# Stress-transfer modes of $N$ stacked sheets above a rigid substrate

When a stressed sheet is cut, its axial stress drops to zero at the cut. Away from the cut, shear in the material that holds the sheet builds the stress up again. In a stack, each sheet is held by its neighbours, so the recovery involves the whole stack. We show that a stack of $N$ sheets has $N$ decay lengths, derive them in closed form, and use them to find how much stress a segment of finite length retains.

## Premises and conventions

The coordinate $x$ runs along the sheets. The sheets are numbered $n=1,\dots,N$ from the bottom. Shear layer $n$ lies directly below sheet $n$, so layer 1 joins the stack to the substrate. Tensile stress is positive, and forces are counted per unit width. The results hold under the following premises.

1. **Sheets.** Each sheet has thickness $h$ and is linearly elastic, in uniaxial stress along $x$, with Young's modulus $E$ in that direction. It neither bends nor shears, so its motion is described by one axial displacement $u_n(x)$.
2. **Shear layers.** Each layer has thickness $t$, shear modulus $G$ and the same width as the sheets. It carries shear stress and no axial force. Its shear strain is the difference between the axial displacements of its two faces, divided by $t$.
3. **Bonding.** No interface slips. The substrate is rigid, so $u_0=0$. The upper face of sheet $N$ is free.
4. **Reference state.** Displacements are measured from a state in which every sheet carries the same uniform stress $\sigma_0$ and the layers are unsheared.
5. **Loading.** Strains are small, the problem is static, and there are no body forces.

## Step 1: Force balance

By premises 1, 2 and 4, the axial stress in sheet $n$ and the shear stress in layer $n$ are

$$
\sigma_n=\sigma_0+E\,u_n',\qquad \tau_n=\frac{G}{t}\,(u_n-u_{n-1}), \tag{1}
$$

where a prime means $d/dx$.

Consider a slice of sheet $n$ of length $dx$. The axial stresses on its two ends give a net force $h\,\sigma_n'\,dx$. The layer above pulls it with $+\tau_{n+1}\,dx$, and the layer below with $-\tau_n\,dx$. Equilibrium requires

$$
h\,\sigma_n'=\tau_n-\tau_{n+1},\qquad \tau_{N+1}=0. \tag{2}
$$

Summing over the sheets cancels the internal shear stresses and leaves $h\sum_n\sigma_n'=\tau_1$. Any change in the total axial force of the stack therefore passes through the bottom layer.

Substituting (1) into (2) and multiplying by $t/G$ gives

$$
\ell_0^2\,u_n''=2u_n-u_{n-1}-u_{n+1},\qquad \ell_0=\sqrt{\frac{Eht}{G}}. \tag{3}
$$

The length $\ell_0$ is the square root of the ratio of the axial stiffness $Eh$ of a sheet to the shear stiffness $G/t$ of a layer. Equation (3) covers the bottom and top sheets as well if we impose

$$
u_0=0,\qquad u_{N+1}=u_N. \tag{4}
$$

Here $u_{N+1}$ is an auxiliary quantity, chosen so that (1) gives $\tau_{N+1}=0$.

## Step 2: The eigenvalue problem

Collect the displacements in a vector $\mathbf u$. Equations (3) and (4) become $\ell_0^2\,\mathbf u''=K\mathbf u$, with the symmetric $N\times N$ matrix

$$
K=\begin{pmatrix}
2&-1&&&\\
-1&2&-1&&\\
&\ddots&\ddots&\ddots&\\
&&-1&2&-1\\
&&&-1&1
\end{pmatrix}.
$$

The last diagonal entry is 1 because the top sheet touches a single layer. For $N=1$ the matrix consists of that entry.

A stress-transfer mode is a solution that keeps its shape across the stack while it decays along it: $u_n=v_n\,e^{\mp x/\lambda}$. Substitution gives

$$
K\mathbf v=\kappa\,\mathbf v,\qquad \lambda=\frac{\ell_0}{\sqrt\kappa}. \tag{5}
$$

Multiplying out the quadratic form, with $v_0=0$, gives

$$
\mathbf v^{\mathsf T}K\mathbf v=\sum_{n=1}^{N}(v_n-v_{n-1})^2. \tag{6}
$$

This sum vanishes when all $v_n$ equal $v_0=0$ and is positive otherwise. Every eigenvalue $\kappa$ is thus positive, and every mode has a real decay length.

## Step 3: Mode shapes and decay lengths

Try $v_n=\sin n\theta$, which satisfies the substrate condition $v_0=0$. The addition theorem gives $\sin(n-1)\theta+\sin(n+1)\theta=2\cos\theta\,\sin n\theta$, so

$$
2v_n-v_{n-1}-v_{n+1}=2(1-\cos\theta)\,v_n=4\sin^2\frac{\theta}{2}\;v_n .
$$

Hence $\kappa=4\sin^2(\theta/2)$. The free top surface requires $v_{N+1}=v_N$, that is,

$$
\sin(N+1)\theta-\sin N\theta=2\cos\!\left[\left(N+\tfrac12\right)\theta\right]\sin\frac{\theta}{2}=0 .
$$

For $0<\theta<\pi$ the last factor is nonzero, so the cosine must vanish. This selects

$$
\theta_m=\frac{(2m-1)\pi}{2N+1},\qquad m=1,\dots,N. \tag{7}
$$

Each of these vectors is nonzero, because $v_1=\sin\theta_m>0$. Their eigenvalues are distinct, because $\sin(\theta/2)$ increases throughout $0<\theta<\pi$. An $N\times N$ matrix has no more than $N$ eigenvalues, so the set is complete. Equation (5) now gives the decay lengths:

$$
\boxed{\;\lambda_m=\frac{\ell_0}{2\sin\dfrac{(2m-1)\pi}{2(2N+1)}},\qquad m=1,\dots,N\;} \tag{8}
$$

They are ordered as $\lambda_1>\lambda_2>\dots>\lambda_N$. For a single sheet, $2\sin(\pi/6)=1$ and $\lambda_1=\ell_0$. Thus $\ell_0$ is the decay length of one sheet on one layer.

## Step 4: Dependence on the number of sheets

For $m=1$ the argument of the sine is $y=\pi/[2(2N+1)]$. The expansion $1/\sin y=(1/y)(1+y^2/6+\dots)$ gives

$$
\lambda_1=\frac{(2N+1)\,\ell_0}{\pi}\left[1+\frac{\pi^2}{24(2N+1)^2}+O(N^{-4})\right]. \tag{9}
$$

The longest decay length grows linearly with $N$ at large $N$, each added sheet contributing $2\ell_0/\pi$ in the limit.

Equations (5) and (6) show why. Together they give

$$
\lambda^2=\ell_0^2\,\frac{\sum_n v_n^2}{\sum_n (v_n-v_{n-1})^2}.
$$

In the first mode $N\theta_1<\pi/2$, so all sheets move in the same direction, with an amplitude that rises from the substrate to the top. The numerator, which measures the stretching of the sheets, grows as $N$. The denominator, which measures the shearing of the layers, has $N$ terms of order $1/N^2$ and falls as $1/N$. The ratio grows as $N^2$.

At the other end of the spectrum, $\theta_N/2=\pi/2-\pi/(2N+1)$, so

$$
\lambda_N=\frac{\ell_0}{2\cos[\pi/(2N+1)]}.
$$

The shortest length tends to $\ell_0/2$ as $N$ grows.

## Step 5: A segment with two free ends

Cut the stack at $x=\pm L/2$, so that $\sigma_n=0$ there. By (1), the end condition is $u_n'(\pm L/2)=-\sigma_0/E$ for every sheet. To apply it, we expand the uniform vector in the modes:

$$
1=\sum_{m=1}^{N}c_m\sin n\theta_m,\qquad n=1,\dots,N. \tag{10}
$$

Eigenvectors of a symmetric matrix with distinct eigenvalues are orthogonal. Therefore $c_m=\sum_n\sin n\theta_m\big/\sum_n\sin^2 n\theta_m$. Both sums follow from the geometric series in $e^{i\theta}$:

$$
\sum_{n=1}^{N}\sin n\theta=\frac{\cos(\theta/2)-\cos[(N+\frac12)\theta]}{2\sin(\theta/2)},
$$

$$
\sum_{n=1}^{N}\sin^2 n\theta=\frac{2N+1}{4}-\frac{\sin[(2N+1)\theta]}{4\sin\theta}.
$$

At $\theta=\theta_m$, equation (7) makes both $\cos[(N+\frac12)\theta]$ and $\sin[(2N+1)\theta]$ vanish. The sums reduce to $\frac12\cot(\theta_m/2)$ and $(2N+1)/4$, so

$$
c_m=\frac{2}{2N+1}\cot\frac{\theta_m}{2}. \tag{11}
$$

Now write $u_n=\sum_m a_m(x)\sin n\theta_m$. Equation (3) separates into $a_m''=a_m/\lambda_m^2$, with $a_m'(\pm L/2)=-c_m\sigma_0/E$. The general solution combines $\sinh(x/\lambda_m)$ and $\cosh(x/\lambda_m)$. Equal slopes at the two ends exclude the second function, which leaves

$$
a_m(x)=-\frac{\sigma_0}{E}\,c_m\lambda_m\,\frac{\sinh(x/\lambda_m)}{\cosh(L/2\lambda_m)}.
$$

Inserting this into (1) gives the stress in every sheet:

$$
\frac{\sigma_n(x)}{\sigma_0}=1-\sum_{m=1}^{N}c_m\sin n\theta_m\,\frac{\cosh(x/\lambda_m)}{\cosh(L/2\lambda_m)}. \tag{12}
$$

At $x=\pm L/2$ the right side vanishes by (10), as required.

## Step 6: Stress retained by the stack

Let $\bar\sigma$ be the average of $\sigma_n$ over the sheets. Averaging (12) at $x=0$ gives the fraction of the stress lost at the centre:

$$
\Delta=1-\frac{\bar\sigma(0)}{\sigma_0}=\sum_{m=1}^{N}\frac{w_m}{\cosh(L/2\lambda_m)},\qquad
w_m=\frac{\cot^2(\theta_m/2)}{N(2N+1)}. \tag{13}
$$

The weights $w_m$ are positive, and averaging (10) over $n$ shows that they sum to 1. Since $\cot y\approx 1/y$ for small $y$, the weight $w_1$ tends to $8/\pi^2$ at large $N$. The longest mode thus keeps most of the weight in a tall stack.

Keeping the first term of (13) gives a lower bound on $\Delta$. Replacing every $\lambda_m$ by $\lambda_1$ gives an upper bound:

$$
\frac{w_1}{\cosh(L/2\lambda_1)}\le\Delta\le\frac{1}{\cosh(L/2\lambda_1)}.
$$

The loss decreases monotonically with $L$. The length $L_\delta$ at which it equals a chosen tolerance $\delta<w_1$ therefore satisfies

$$
2\lambda_1\operatorname{arcosh}\frac{w_1}{\delta}\le L_\delta\le 2\lambda_1\operatorname{arcosh}\frac{1}{\delta}. \tag{14}
$$

By (9), the segment length needed to retain a given fraction of the stress grows in proportion to $2N+1$ at large $N$.

## Numerical illustration: eight Si sheets in a compliant oxide fill

Take $N=8$ silicon sheets with $x$ along $[110]$. We assume a sheet thickness $h$ = 5 nm, a fill thickness $t$ = 10 nm, a fill shear modulus $G$ = 2 GPa and an initial tension $\sigma_0$ = 1 GPa. The results below belong to this model stack.

The compiled elastic constants of bulk Si (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Hooke's law for a cubic crystal in uniaxial stress along $[110]$ gives

$$
\frac1E=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}},
$$

so $E$ = 169 GPa and $\ell_0$ = 65.0 nm. Equations (8) and (13) give the modes:

| Mode $m$ | $\lambda_m/\ell_0$ | $\lambda_m$ (nm) | Weight $w_m$ (%) |
|---|---|---|---|
| 1 | 5.42 | 352 | 85.6 |
| 2 | 1.83 | 119 | 9.08 |
| 3 | 1.12 | 72.9 | 2.97 |
| 4 | 0.830 | 53.9 | 1.29 |
| 5 | 0.677 | 44.0 | 0.611 |
| 6 | 0.588 | 38.2 | 0.282 |
| 7 | 0.536 | 34.8 | 0.110 |
| 8 | 0.509 | 33.1 | 0.0257 |

The leading term of (9), $17\ell_0/\pi$, falls short of $\lambda_1$ by 0.14 %.

Cut the stack to a length $L$ = 500 nm. Equation (12) gives the stress left at the centre of each sheet:

| Sheet $n$ | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| $\sigma_n(0)$ (MPa) | 747 | 532 | 369 | 254 | 176 | 126 | 96.3 | 82.6 |

The retained stress falls from the bottom sheet to the top one, although all sheets started with the same tension. The stack average is 298 MPa. A single sheet of the same length on one layer would keep 957 MPa. The difference arises because the half-length $L/2$ is 3.85 times $\ell_0$ but is shorter than $\lambda_1$.

For a tolerated loss $\delta$ = 0.1, the bounds (14) place the required length between 2.00 µm and 2.11 µm. Solving (13) gives $L_\delta$ = 2.00 µm. A single sheet meets the same tolerance at $2\ell_0\operatorname{arcosh}(1/\delta)$ = 0.389 µm, so the eight-sheet stack must be 5.14 times as long.

The loss $\Delta$ at the centre falls far more slowly with segment length $L$ for eight sheets than for a single sheet with the same $\ell_0$ = 65.0 nm, reaching the tolerance $\delta$ = 0.1 at 2.00 µm instead of 0.389 µm. The eight-sheet curve, the full sum (13), starts on the upper bound $1/\cosh(L/2\lambda_1)$ and joins the lower bound $w_1/\cosh(L/2\lambda_1)$ as the shorter modes die out. The longest mode alone therefore sets the required length almost exactly.

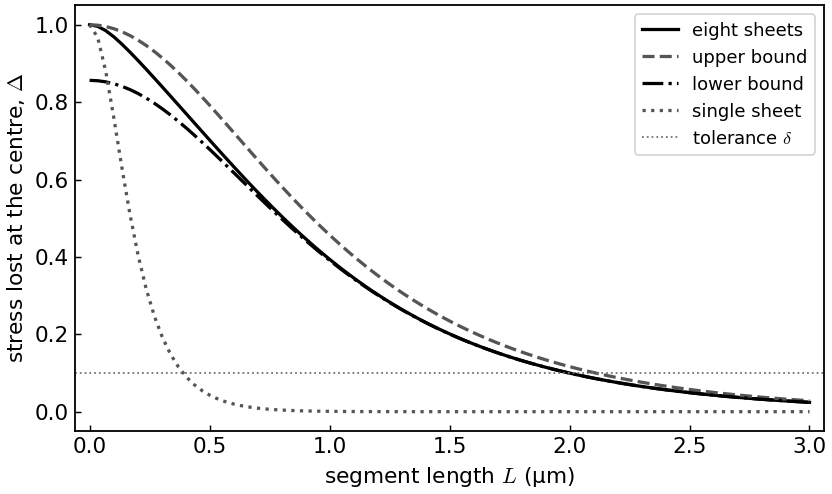

